# Correlated pairs in fermion Monte Carlo: limits and scaling for two coupled stretches

## The model and its scales

**Student:** The two stretches of water are not two fermions. What plays the part of the fermion state?

**Lecturer:** The lowest state that is odd under the exchange $P$ of the bond displacements $q_1$ and $q_2$. Take a harmonic model with effective mass $m$, bond frequency $\omega_0$ and coupling $\kappa$, where $|\kappa|<1$:

$$H=-\frac12\frac{\hbar^2}{m}\left(\partial_1^2+\partial_2^2\right)+\frac{m\omega_0^2}{2}\left(q_1^2+q_2^2-2\kappa q_1q_2\right).$$

In the coordinates $s=(q_1+q_2)/\sqrt2$ and $a=(q_1-q_2)/\sqrt2$ it separates into oscillators with $\omega_s=\omega_0\sqrt{1-\kappa}$ and $\omega_a=\omega_0\sqrt{1+\kappa}$. Define $\ell_i=\sqrt{\hbar/m\omega_i}$, $y=s/\ell_s$ and $x=a/\ell_a$, so that $P$ reverses $x$. The ground state and the lowest odd state, with their "boson" and "fermion" energies, are

$$\Psi_S=e^{-(x^2+y^2)/2},\qquad E_B=\tfrac12\hbar(\omega_s+\omega_a),$$

$$\Psi_A=x\Psi_S,\qquad E_F=E_B+\hbar\omega_a.$$

**Student:** The algorithm will add parameters to $\hbar$, $m$, $\omega_0$ and $\kappa$. How many of them are independent?

**Lecturer:** The first three give one length $\sqrt{\hbar/m\omega_0}$, one time $1/\omega_0$ and no pure number. We work in continuous imaginary time $\tau$ and cancel walkers at coincidence, so no time step or cancellation radius enters. For a given correlation between the partners of a pair, any gap is then $\hbar\omega_0$ times a function of pure numbers: $\kappa$, a mixing parameter $c$ in the guiding functions, and the partners' starting weights and scaled starting positions. At fixed force constant $m\omega_0^2$ and fixed pure numbers, times scale as $m^{1/2}$ and lengths as $m^{-1/4}$.

We quote energies as wave numbers and assume $m$ = 1 amu, $\hbar\omega_0$ = 3700 cm⁻¹ and $\kappa$ = 0.03. All numbers below belong to this model and are not properties of the real molecule. They start with $\hbar\omega_s$ = 3644 cm⁻¹, $\hbar\omega_a$ = 3755 cm⁻¹, $\ell_a$ = 0.0948 Å and $1/\omega_a$ = 1.41 fs.

## The signal and the pair count

**Student:** Walkers carry positive weights. How do they represent an odd function?

**Lecturer:** They come in pairs, one labelled plus and one minus, with the guiding functions

$$\Psi_\pm=\sqrt{\Psi_S^2+c^2\Psi_A^2}\pm c\Psi_A=\Psi_S\,g(\pm cx),\qquad g(z)=\sqrt{1+z^2}+z,$$

where $c\ge0$. Both are positive, and $P$ turns one into the other. With $D=\frac12\frac{\hbar}{m}$ and a standard Brownian motion $\mathbf B$, a walker at $\mathbf R=(s,a)$ moves by

$$\mathrm d\mathbf R=2D\nabla\ln\Psi_\pm\,\mathrm d\tau+\sqrt{2D}\,\mathrm d\mathbf B.$$

Its weight grows at the rate $(E_T-E_L^\pm)/\hbar$, where $E_L^\pm=H\Psi_\pm/\Psi_\pm$ is the local energy and $E_T$ is a reference energy. The weighted densities obey

$$\partial_\tau f_\pm=D\nabla^2f_\pm-\nabla\cdot(2Df_\pm\nabla\ln\Psi_\pm)-\frac{E_L^\pm-E_T}{\hbar}f_\pm. \tag{1}$$

Substituting $f_\pm=\Psi_\pm\phi_\pm$ turns this into $\hbar\,\partial_\tau\phi_\pm=-(H-E_T)\phi_\pm$.

**Student:** But you correlate the partners and then cancel them. Why should either step leave the answer unbiased?

**Lecturer:** Equation (1) involves the motion of one walker, so it survives any correlation under which each walker's own noise remains a standard Brownian motion. Cancellation needs a rule. When partners of weights $w_\pm$ meet, subtract the smaller of $w_+/\Psi_+$ and $w_-/\Psi_-$ from both ratios, and let any remainder walk on. Both functions $\phi_\pm$ then have the same sink $K\ge0$:

$$\partial_\tau\phi_\pm=-\frac{H-E_T}{\hbar}\phi_\pm-K.$$

The sink drops out of $\Phi=\phi_+-\phi_-$. Since $H\Psi_A=E_F\Psi_A$, the antisymmetric projection, which we call the signal, obeys exactly

$$S(\tau)=\int\Psi_A\Phi\,\mathrm d\mathbf R=S(0)\,e^{-(E_F-E_T)\tau/\hbar}. \tag{2}$$

We take $S(0)>0$. Any other odd, square-integrable function that overlaps $\Psi_A$ gives the same exponent at long times, because it projects $\Phi$ on odd states alone.

**Student:** Then $E_B$ has disappeared, and the sign problem with it.

**Lecturer:** It has disappeared from the signal, but the walkers to be carried are counted by the sum $f_++f_-$. Define the pair count and its energy, taking the limit to exist:

$$N=\frac12\int(f_++f_-)\,\mathrm d\mathbf R,\qquad E_{\rm pair}=E_T-\hbar\lim_{\tau\to\infty}\frac{\ln N}{\tau}.$$

The kernel of $e^{-H\tau/\hbar}$ is positive, so a sink cannot raise $\phi_\pm$. Hence $N$ is at most the count without cancellation, which follows $E_B$.

For the opposite bound, note that $f_+\ge\Psi_S\phi_+\ge\Psi_S\Phi$ where $x>0$, and $f_-\ge\Psi_S\phi_-\ge-\Psi_S\Phi$ where $x<0$. Therefore

$$N\ge\frac12\int\operatorname{sgn}(x)\,\Psi_S\Phi\,\mathrm d\mathbf R.$$

The function $\operatorname{sgn}(x)\Psi_S$ is odd and overlaps $\Psi_A$, so the right side follows $E_F$. Together the bounds give

$$E_B\le E_{\rm pair}\le E_F,\qquad \lim_{\tau\to\infty}\frac{\hbar}{\tau}\ln\frac SN=-(E_F-E_{\rm pair}). \tag{3}$$

Call the scheme stable if the signal per pair $S/N$ stays above a positive constant. Stability then requires the reduced gap $E_F-E_{\rm pair}$ to vanish. No choice of $E_T$ helps, since it cancels from $S/N$.

## Solving the motion of a pair

**Student:** Those bounds allow anything between no gain and a cure. Where does this model fall?

**Lecturer:** Set $c=0$ and $E_T=E_B$. The weights stay equal to one, partners that meet vanish together, and $N$ for one starting pair is its survival probability. The drift is $-\Omega\mathbf R$, with $\Omega=\operatorname{diag}(\omega_s,\omega_a)$.

Start the partners at $\pm\mathbf r_0/2$, where $\mathbf r_0=(\eta\ell_s,\xi\ell_a)$, $\xi>0$ and $\eta\ge0$. If both receive the same noise, their separation $\mathbf r=\mathbf R_+-\mathbf R_-$ follows

$$\bar{\mathbf r}(\tau)=\left(\eta\ell_se^{-\omega_s\tau},\ \xi\ell_ae^{-\omega_a\tau}\right).$$

This is nonzero at every finite time, so nothing cancels and $E_{\rm pair}=E_B$.

Now give the minus walker the reflected noise $\mathrm d\mathbf B-2(\mathbf e\cdot\mathrm d\mathbf B)\,\mathbf e$, with $\mathbf e=\mathbf r/|\mathbf r|$. A reflection is orthogonal, so this noise is again a standard Brownian motion. The separation obeys

$$\mathrm d\mathbf r=-\Omega\mathbf r\,\mathrm d\tau+\sqrt{8D}\,\mathbf e\,(\mathbf e\cdot\mathrm d\mathbf B).$$

**Student:** A point diffusing in a plane hits a given point with probability zero. How can the partners meet?

**Lecturer:** This noise acts along $\mathbf r$, so the diffusion is one-dimensional. Substitute $\mathbf r=u\,\bar{\mathbf r}(\tau)$. The drift is absorbed by $\bar{\mathbf r}$, leaving $\mathrm du=\sqrt{8D}\,\mathbf e\cdot\mathrm d\mathbf B/|\bar{\mathbf r}|$. Thus the direction of the pair is not random, and $u$ is a Brownian motion that starts at 1 and accumulates the variance

$$V(\tau)=8D\int_0^\tau\frac{\mathrm d\tau'}{|\bar{\mathbf r}(\tau')|^2}. \tag{4}$$

The pair cancels at $u=0$. By the method of images, the density of survivors on $u>0$ is

$$\rho(u)=\frac{e^{-\frac12(u-1)^2/V}-e^{-\frac12(u+1)^2/V}}{\sqrt{2\pi V}}.$$

Its integral, with its expansion at large $V$, is

$$N=\operatorname{erf}\frac1{\sqrt2\sqrt V}=\sqrt{\frac2{\pi V}}\left(1-\frac1{6V}+\dots\right). \tag{5}$$

Its first moment is 1 for every $V$. A pair contributes $x_+-x_-=u\,\xi e^{-\omega_a\tau}$ to the signal, so $S=\xi e^{-\omega_a\tau}$, in agreement with (2).

At long times the slower component of $\bar{\mathbf r}$ controls (4). For $\eta>0$, $\sqrt V$ therefore grows as $e^{\min(\omega_s,\omega_a)\tau}$, and (5) gives

$$E_{\rm pair}=E_B+\hbar\min(\omega_s,\omega_a). \tag{6}$$

For $\eta=0$ the symmetric component is absent, and $E_{\rm pair}=E_F$.

**Student:** Then $\omega_s$ enters because a start with $\eta>0$ gives $\Phi$ an even part. I would remove that part, or choose a better correlation.

**Lecturer:** You can make $\Phi$ odd by adding a second pair with its plus walker at $P\mathbf R_-$ and its minus walker at $P\mathbf R_+$. That pair has $-\eta$ in place of $\eta$, and hence the same $V$. As long as each walker cancels with its own partner alone, the survival probability is unchanged.

Under that same premise, no correlation does better at $c=0$. For each pair, $N\ge\frac12\int\operatorname{sgn}(y)\Psi_S\Phi\,\mathrm d\mathbf R$, and for $\eta>0$ the right side follows the state $y\Psi_S$, of energy $E_B+\hbar\omega_s$. So $E_{\rm pair}$ can exceed neither this energy nor $E_F$, and reflection attains the smaller of the two.

## Weak and strong coupling

**Student:** How much of the original gap $E_F-E_B=\hbar\omega_a$ is left?

**Lecturer:** Take $\eta>0$ and write $\Delta=\omega_a-\omega_s$. For $\kappa\le0$ the odd mode is the slower one, or the two are degenerate, and the reduced gap is zero. For $\kappa>0$,

$$E_F-E_{\rm pair}=\hbar\Delta=\hbar\omega_0\left(\sqrt{1+\kappa}-\sqrt{1-\kappa}\right)=\hbar\omega_0\left(\kappa+\frac{\kappa^3}{8}+\dots\right).$$

The reduced gap thus has a kink at $\kappa=0$. The fraction of the original gap that remains is

$$\frac{\Delta}{\omega_a}=1-\sqrt{\frac{1-\kappa}{1+\kappa}}\simeq\begin{cases}\kappa-\kappa^2/2, & \kappa\ll1,\\ 1-\sqrt{(1-\kappa)/2}, & 1-\kappa\ll1.\end{cases}$$

It passes through one half at $\kappa=3/5$. As $\kappa\to1$ the symmetric mode softens and $E_{\rm pair}$ approaches $E_B$, so this one model spans the whole interval in (3). With our parameters the gap falls from 3755 cm⁻¹ to 111 cm⁻¹, a factor of 33.8, and $1/\Delta$ = 47.8 fs.

## Mirror pairs: separation and guide mixing

**Student:** The start $\eta=0$ has no reduced gap. Doesn't it matter how far apart those partners begin?

**Lecturer:** The distance sets the time at which cancellation takes hold. For such a mirror pair, $\mathbf R_-=P\mathbf R_+$, equation (4) with $8D/\ell_a^2=4\omega_a$ gives $V=\frac{2}{\xi^2}\left(e^{2\omega_a\tau}-1\right)$. Define $z_0$ by $\operatorname{erf}z_0=1/2$, so that $z_0$ = 0.477. By (5), half the pairs have cancelled at

$$\omega_a\tau_{1/2}=\frac12\ln\left(1+\frac{\xi^2}{4z_0^2}\right)\simeq\begin{cases}\dfrac{\xi^2}{8z_0^2}\left(1-\dfrac{\xi^2}{8z_0^2}\right), & \frac{\xi}{2z_0}\ll1,\\ \ln\dfrac{\xi}{2z_0}+\dfrac{2z_0^2}{\xi^2}, & \frac{\xi}{2z_0}\gg1.\end{cases}$$

Because $\xi^2/\omega_a=\frac12r_0^2/D$, the leading term for close partners is a free-diffusion time that does not contain the frequency. For distant partners the logarithm is the time that the drift needs to shrink the separation to $2z_0\ell_a$. The crossover lies at that separation, 0.0904 Å in the model. For $\xi$ = 1, $\tau_{1/2}$ = 0.524 fs.

**Student:** You have kept $c=0$ throughout. What does $c$ do to a mirror pair?

**Lecturer:** Begin with the guide. For $|z|\ll1$, $g\simeq1+z+z^2/2$; for $z\gg1$, $g\simeq\frac{1}{2z}+2z$; and $g(-z)=1/g(z)$. Within $|x|\ll1/c$ both guides are close to $\Psi_S$. Beyond that strip $\Psi_+$ approaches $2c\Psi_A$ on the positive side and $\Psi_S/(2c|x|)$ on the negative side.

Since $\Psi_-(P\mathbf R)=\Psi_+(\mathbf R)$, mirror partners have mirrored drifts and equal local energies. The reflection of their noise is $P$ itself. They therefore remain mirror images of equal weight until they reach $x=0$, where $\Psi_+=\Psi_-$ and they cancel completely.

It follows that $\phi_+$ equals $\Phi$ on $x>0$ and vanishes on $x<0$, with the mirrored statement for $\phi_-$. At long times $\Phi$ becomes proportional to $\Psi_A$, so $E_{\rm pair}=E_F$ for every $c$, and

$$\frac SN\to\frac{2\int_0^\infty x^2\,e^{-x^2}\mathrm dx}{\int_0^\infty g(cx)\,x\,e^{-x^2}\mathrm dx}=\frac{\sqrt\pi}{1+\frac{\sqrt\pi}{2}c\left[1+e^{1/c^2}\operatorname{erfc}(1/c)\right]}.$$

The square root in $g$ is integrated by parts in the variable $x^2$. The two limits are

$$\frac SN\simeq\begin{cases}\sqrt\pi\left(1-\frac{\sqrt\pi}{2}c\right), & c\ll1,\\ \frac1c\left(1-\frac1{2c^2}\right), & c\gg1.\end{cases}$$

Their leading terms cross at $c=1/\sqrt\pi$. For mirror pairs, then, $c$ changes the plateau of the signal per pair and leaves the exponent alone. The plateau is 1.77 at $c=0$ and 0.782 at $c$ = 1.

## A small tilt and a long time

**Student:** Back at $c=0$ and $\kappa>0$, you claim that the exponent jumps as soon as $\eta$ differs from zero. How can an arbitrarily small change do that?

**Lecturer:** It acts after a time that diverges as $\eta\to0$. Let $\theta$ be the angle between $\bar{\mathbf r}$ and the $a$ axis. Then

$$\tan\theta=\tan\theta_0\,e^{\Delta\tau},\qquad \tan\theta_0=\frac{\eta\ell_s}{\xi\ell_a}.$$

The pair turns toward the symmetric direction. For $\theta_0<\pi/4$ its two components become equal at

$$\tau_\times=\frac{\ln\cot\theta_0}{\Delta}.$$

This time grows logarithmically as the tilt shrinks, and as $1/\kappa$ at weak coupling.

To find the behaviour on either side, write the integrand of (4) in two ways:

$$\frac{8D}{|\bar{\mathbf r}|^2}=\frac{4\omega_a\,e^{2\omega_a\tau}}{\xi^2(1+\tan^2\theta)}=\frac{4\omega_s\,e^{2\omega_s\tau}}{\eta^2(1+\cot^2\theta)}.$$

Expand the first in $\tan^2\theta$ or the second in $\cot^2\theta$, and integrate term by term. For $\omega_s\tau\gg1$ and $V\gg1$ we drop the contribution of the lower limit and use $S/N\simeq\xi e^{-\omega_a\tau}\sqrt{\pi V/2}$. The result is

$$\frac SN\simeq\sqrt\pi\left[1-\frac{\omega_a\tan^2\theta}{2(\omega_a+\Delta)}\right],\qquad \tan\theta\ll1, \tag{7}$$

$$\frac SN\simeq\sqrt{\frac{\pi\omega_a}{\omega_s}}\,\cot\theta\left[1-\frac{\omega_s\cot^2\theta}{2(\omega_s-\Delta)}\right],\qquad \tan\theta\gg1. \tag{8}$$

The correction in (8) requires $\Delta<\omega_s$, that is $\kappa<3/5$, so that its integral is dominated by the upper limit. Equation (7) is the plateau of the mirror pair. Equation (8) decays as $e^{-\Delta\tau}$, which is the reduced gap at work.

For $\xi$ = 1 and $\tan\theta_0$ = 0.1, the model has $\tau_\times$ = 110 fs and the following values.

| $\tan\theta$ | $\tau$ (fs) | $S/N$ from (4) and (5) | Expansion |
|---|---|---|---|
| 0.25 | 43.8 | 1.721 | 1.719 from (7) |
| 1 | 110 | 1.263 | crossover |
| 4 | 176 | 0.4360 | 0.4353 from (8) |
| 16 | 243 | 0.1122 | 0.1122 from (8) |

**Student:** So a calculation that stops well before $\tau_\times$ sees a plateau although the scheme is unstable.

**Lecturer:** Yes, because the limits do not commute. Taking $\theta_0\to0$ before $\tau\to\infty$ gives $S/N\to\sqrt\pi$, and the opposite order gives zero. The same happens with the coupling. At $\kappa=0$ the angle stays fixed, $V\simeq\frac{2}{\xi^2+\eta^2}\exp(2\omega_0\tau)$ and $S/N\to\sqrt\pi\cos\theta_0$. For $\kappa<0$ the pair turns toward the $a$ axis and $S/N\to\sqrt\pi$.

At positive coupling a smaller tilt only prolongs the plateau: each curve stays near $\sqrt\pi$, bends around its own $\tau_\times$ and then falls as $e^{-\Delta\tau}$. The curves show $S/N$ from (4) and (5) for $\tan\theta_0$ = 0.1, 0.01 and 0.001 at $c=0$, $\kappa$ = 0.03 and $\xi$ = 1, with the leading term of (8) drawn for the largest tilt. Each tenfold reduction of the tilt delays the decay by 110 fs.

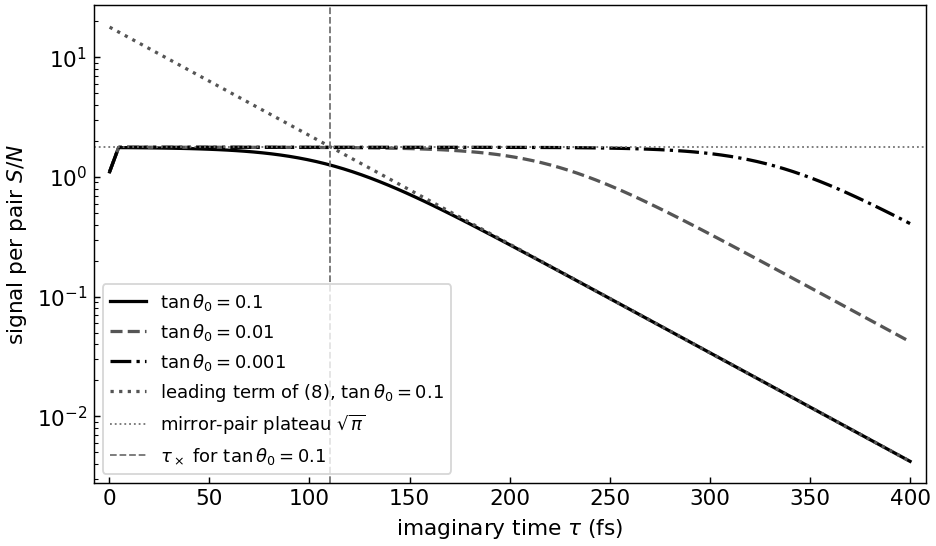

## From signal per pair to statistical error

**Student:** A small signal per pair need not mean a large error. If every survivor contributes less, the noise could shrink with the mean.

**Lecturer:** It does if you project on the eigenfunction $\Psi_A$ itself. Keep $c=0$, $\kappa>0$ and $\eta>0$, and let $\langle\cdot\rangle$ denote an average over survivors. At large $V$ the normalised $\rho$ becomes $(u/V)e^{-\frac12u^2/V}$, with $\langle u\rangle=\sqrt{\pi V/2}$ and $\langle u^2\rangle=\frac{4}{\pi}\langle u\rangle^2$. A pair's contribution is proportional to $u$, so its relative variance tends to the constant $4/\pi-1$.

Now project on $x(1+by)\Psi_S$, an odd function that departs from the eigenfunction by an amount $b$. Write $x_M,y_M$ for the scaled midpoint of the pair and $\delta x,\delta y$ for its scaled separation. The pair contributes

$$X=\delta x\,(1+by_M)+b\,x_M\,\delta y.$$

The midpoint is driven by the noise perpendicular to $\mathbf e$. Since $\mathbf e$ is not random, the midpoint is Gaussian, has zero mean and is independent of $u$. Hence $\langle X\rangle$ is still $S/N$, which by (8) tends to $\sqrt\pi\,(\xi/\eta)e^{-\Delta\tau}$.

At late times $\mathbf e$ lies along $s$, so $x_M$ receives the full noise and $\langle x_M^2\rangle\to1/2$. Meanwhile $\langle\delta y^2\rangle=\langle u^2\rangle\,\eta^2\,e^{-2\omega_s\tau}\to4$ and $\langle\delta x^2\rangle\to0$. Thus $\langle X^2\rangle\to2b^2$ while the mean decays. For $b\ne0$, the average over $n$ independent survivors has the late-time relative error

$$\varepsilon\simeq\sqrt{\frac{2}{\pi n}}\;|b|\,\frac{\eta}{\xi}\,e^{\Delta\tau}. \tag{9}$$

For $|b|\ll1$ this overtakes the constant error $\sqrt{(4/\pi-1)/n}$ when $|b|(\eta/\xi)e^{\Delta\tau}=\sqrt{2-\pi/2}$. With an assumed $b$ = 0.1 and the start used in the table, that happens at 201 fs.

**Student:** Then the error still grows exponentially. What have the pairs gained over independent walkers that never cancel?

**Lecturer:** Those walkers each relax to the density proportional to $\Psi_S^2$. The variance of $X$ tends to $1+b^2/2$ while its mean is $\xi e^{-\omega_a\tau}$, so their relative error grows as $e^{\omega_a\tau}$. Setting that error and (9) equal to one gives the times at which the signal is lost:

$$\tau_{\rm free}=\frac1{\omega_a}\ln\left(\xi\sqrt{\frac{n}{1+b^2/2}}\right),\qquad \tau_{\rm pair}=\frac1\Delta\ln\left(\frac{\xi}{|b|\eta}\sqrt{\frac{\pi n}{2}}\right).$$

For $n$ = 10000 the model gives $\tau_{\rm free}$ = 6.51 fs and $\tau_{\rm pair}$ = 452 fs. In $\tau_{\rm free}$, $n$ counts starting pairs. In $\tau_{\rm pair}$ it counts survivors, which takes $n/N$ starting pairs, so the two times do not compare equal effort. Each tenfold increase of $n$ adds 1.63 fs to the first and 55.1 fs to the second. At fixed relative error and $b\ne0$, the number of independent survivors required grows as $e^{2\Delta\tau}$ by (9). Since the survival probability $N$ falls as $e^{-\omega_s\tau}$, the number of starting pairs required grows as $e^{(2\Delta+\omega_s)\tau}$, against $e^{2\omega_a\tau}$ for independent walkers.